# Residual transient diffusion in a BF₂ junction: which way does it respond?

Fluorine held in fluorine-vacancy complexes removes part of the interstitials left by a BF₂ implant. The remainder drives transient diffusion of boron during the anneal.

**Question.** One condition of the anneal or the implant is changed. Does the boron tail spread more or less, and by what factor?

## Model and premises

Depth $x$ is measured from the surface. All areal densities are per unit surface area.

- The implant leaves an interstitial dose $Q_I$ in a thin layer at depth $R$. The complexes $\mathrm{F}_n\mathrm{V}_m$ lie in the same layer.
- BF₂ is implanted to a dose $\Phi$, and each ion brings two fluorine atoms. A fraction $f$, the retention, sits in complexes, so $Q_F = 2f\Phi$. The other fluorine binds no vacancies.
- Each vacancy in a complex promptly annihilates one interstitial.
- The remaining interstitials diffuse with constant $D_I$ and leave only through the surface, a perfect sink that holds $C_I = C_I^*$ at $x=0$. The anneal is isothermal and lasts until they have left.
- Boron diffuses through interstitials with $D_B = D_B^*\,C_I/C_I^*$. It does not alter the interstitial population, and field drift is left out.
- The boron tail is treated as a sum of narrow slices. At each instant $C_I$ is taken as uniform across a slice.

## The result

There are $Q_F/n$ complexes per area, with $m$ vacancies each. The remainder is therefore

$$N = Q_I - \frac{m}{n}Q_F = Q_I - V, \qquad V = \frac{2mf\Phi}{n}, \qquad N>0 .$$

Let $S(x)=\int (C_I-C_I^*)\,dt$ be the excess summed over the anneal. The excess starts at zero, is fed by the source at $R$ and ends at zero. Integrating its diffusion equation over time gives

$$D_I\,\frac{d^2S}{dx^2} = -N\,\delta(x-R), \qquad S(0)=0 .$$

Between the surface and $R$, all $N$ interstitials pass each plane on their way out, so $D_I\,dS/dx = N$. Beyond $R$ the net number passing any plane is zero, so $S$ is constant:

$$S(x) = \frac{N}{D_I}\min(x,R).$$

A slice gains variance at the rate $2D_B$. Subtracting the equilibrium part $2D_B^*t$ leaves the transient gain $G = 2D_B^*S/C_I^*$. For boron deeper than $R$,

$$\boxed{G = \frac{2D_B^*R}{D_I C_I^*}\left(Q_I-\frac{m}{n}Q_F\right)}$$

## Reference case

The model junction receives 10¹⁵ cm⁻² of BF₂ with a retention of 0.2. We follow a slice of boron at $x_B$ = 50 nm. The other parameters are assumed:

- $Q_I$ = 3 × 10¹⁴ cm⁻² at $R$ = 20 nm
- $n$ = 4 and $m$ = 2
- $D_B^*$ = 10⁻¹⁴ cm²/s
- $D_IC_I^*$ = 10⁷ cm⁻¹ s⁻¹

The complexes remove $V$ = 2.00 × 10¹⁴ cm⁻², which leaves $N$ = 1.00 × 10¹⁴ cm⁻². The gain is $G_0$ = 40 nm². Its square root, 6.32 nm, adds in quadrature to the initial width of the slice and to its equilibrium broadening.

## Predict by reasoning first

In each case everything not named stays at its reference value.

**A. Retention falls to 0.1.** Fewer vacancies are available, so more interstitials survive and the boron spreads more. The gain depends on a difference, so a relative change in $f$ is multiplied:

$$\frac{\Delta G}{G_0} = -\frac{V}{N}\,\frac{\Delta f}{f}.$$

Here $V$ exceeds $N$, so the response is more than proportional.

**B. Retention rises to 0.25.** The sign reverses and the same multiplier applies. The spread shrinks by a larger fraction than the retention grows.

**C. Interstitial dose rises by 10 %, fluorine unchanged.** The vacancies are already used up, so every added interstitial joins the remainder. The gain rises, with multiplier $Q_I/N$, which is larger than 1 because $V>0$.

**D. BF₂ dose and interstitial dose both rise by 20 %.** Both terms of the difference grow by the same factor. The gain rises in plain proportion, without a multiplier.

**E. The complexes are F₃V.** The vacancies per fluorine atom, $m/n$, fall from 0.50 to 1/3. The same retained fluorine annihilates fewer interstitials, so the spread grows.

**F. The interstitial layer lies at 30 nm.** The layer is still shallower than the slice. The same number of interstitials must leave along a longer path, which raises the summed excess in proportion to $R$. The gain rises by the ratio of the depths.

**G. The interstitial layer lies at 80 nm.** Now the slice lies between the layer and the surface, and the boxed formula no longer applies to it. The general form of $S$ gives $\min(x_B,R)=x_B$. The gain rises by $x_B/R_0$, where $R_0$ is the reference depth of the layer, and not by the full ratio of layer depths.

**H. The layer releases its interstitials more slowly.** $S$ contains the total released and not its timing. The gain stays the same, provided that the anneal still lasts until the remainder has left. A longer anneal does add to the separate equilibrium part $2D_B^*t$.

## Then calculate

| Change | Remainder $N$ (cm⁻²) | $G$ (nm²) | $G/G_0$ | $\sqrt{G}$ (nm) |
|---|---:|---:|---:|---:|
| Reference | 1.00 × 10¹⁴ | 40 | 1 | 6.32 |
| A. Lower retention | 2.00 × 10¹⁴ | 80 | 2 | 8.94 |
| B. Higher retention | 5.00 × 10¹³ | 20 | 0.500 | 4.47 |
| C. More interstitials | 1.30 × 10¹⁴ | 52 | 1.30 | 7.21 |
| D. Both doses raised | 1.20 × 10¹⁴ | 48 | 1.20 | 6.93 |
| E. F₃V complexes | 1.67 × 10¹⁴ | 66.7 | 1.67 | 8.16 |
| F. Layer deeper, above slice | 1.00 × 10¹⁴ | 60 | 1.50 | 7.75 |
| G. Layer below slice | 1.00 × 10¹⁴ | 100 | 2.50 | 10 |
| H. Slower release | 1.00 × 10¹⁴ | 40 | 1 | 6.32 |

**Check of A.** The multiplier is $V/N$ = 2. The retention changes by −50 %, so the gain changes by 100 %. This holds for the whole step, not just for small steps, because $G$ is linear in $f$.

**Check of C.** The multiplier is $Q_I/N$ = 3. An increase of 10 % in $Q_I$ raises the gain by 30 %.

**Compare F with G.** In G the layer is 4 times as deep as in the reference, yet the gain grows by a factor of 2.50. Once the layer has passed the slice, pushing it deeper leaves the gain of that slice unchanged.

How does the gain of a slice depend on the depth of the interstitial layer? The plot shows $G$ against $R$ for the slice at $x_B$ = 50 nm and retentions of 0.1, 0.2 and 0.25, with everything else at its reference value. Each curve rises in proportion to $R$ until the layer reaches the slice and is flat beyond it; a higher retention lowers the curve but does not move the bend.

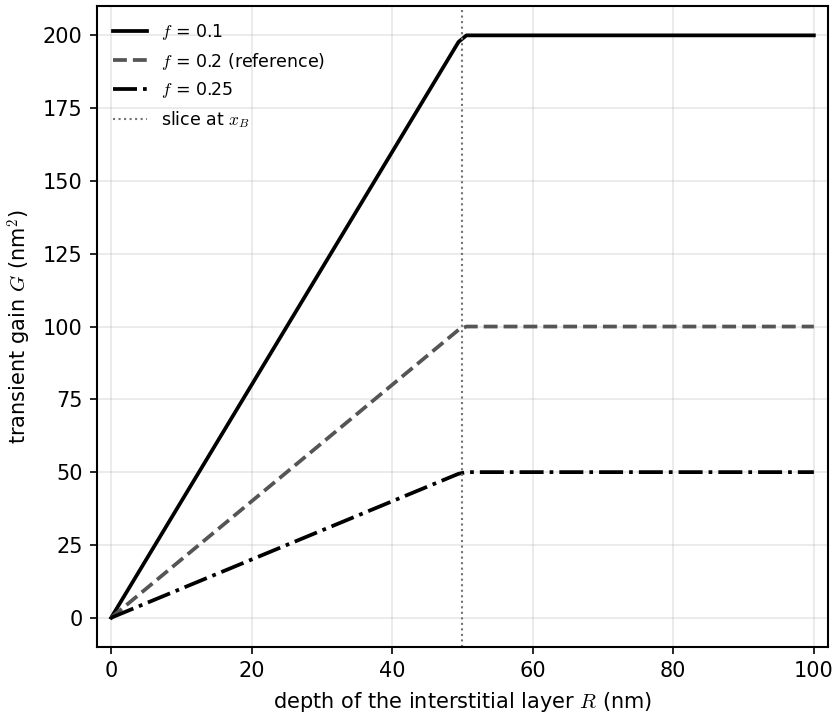

## How far can retention be raised?

The remainder vanishes at

$$f_0 = \frac{nQ_I}{2m\Phi},$$

which is 0.300 for the reference junction. At this retention the transient gain is zero. At 0.35, for example, the complexes contain more vacancies than there are interstitials. The boxed formula would then return a negative gain, but its premise $N>0$ has failed, so it makes no prediction there.

The multiplier in A and B can be written as

$$\frac{V}{N} = \frac{f}{f_0-f}.$$

It grows without bound as $f$ approaches $f_0$ from below. The closer the fluorine comes to cancelling the interstitials, the more strongly a given relative error in retention changes the remaining transient diffusion, relative to its own size.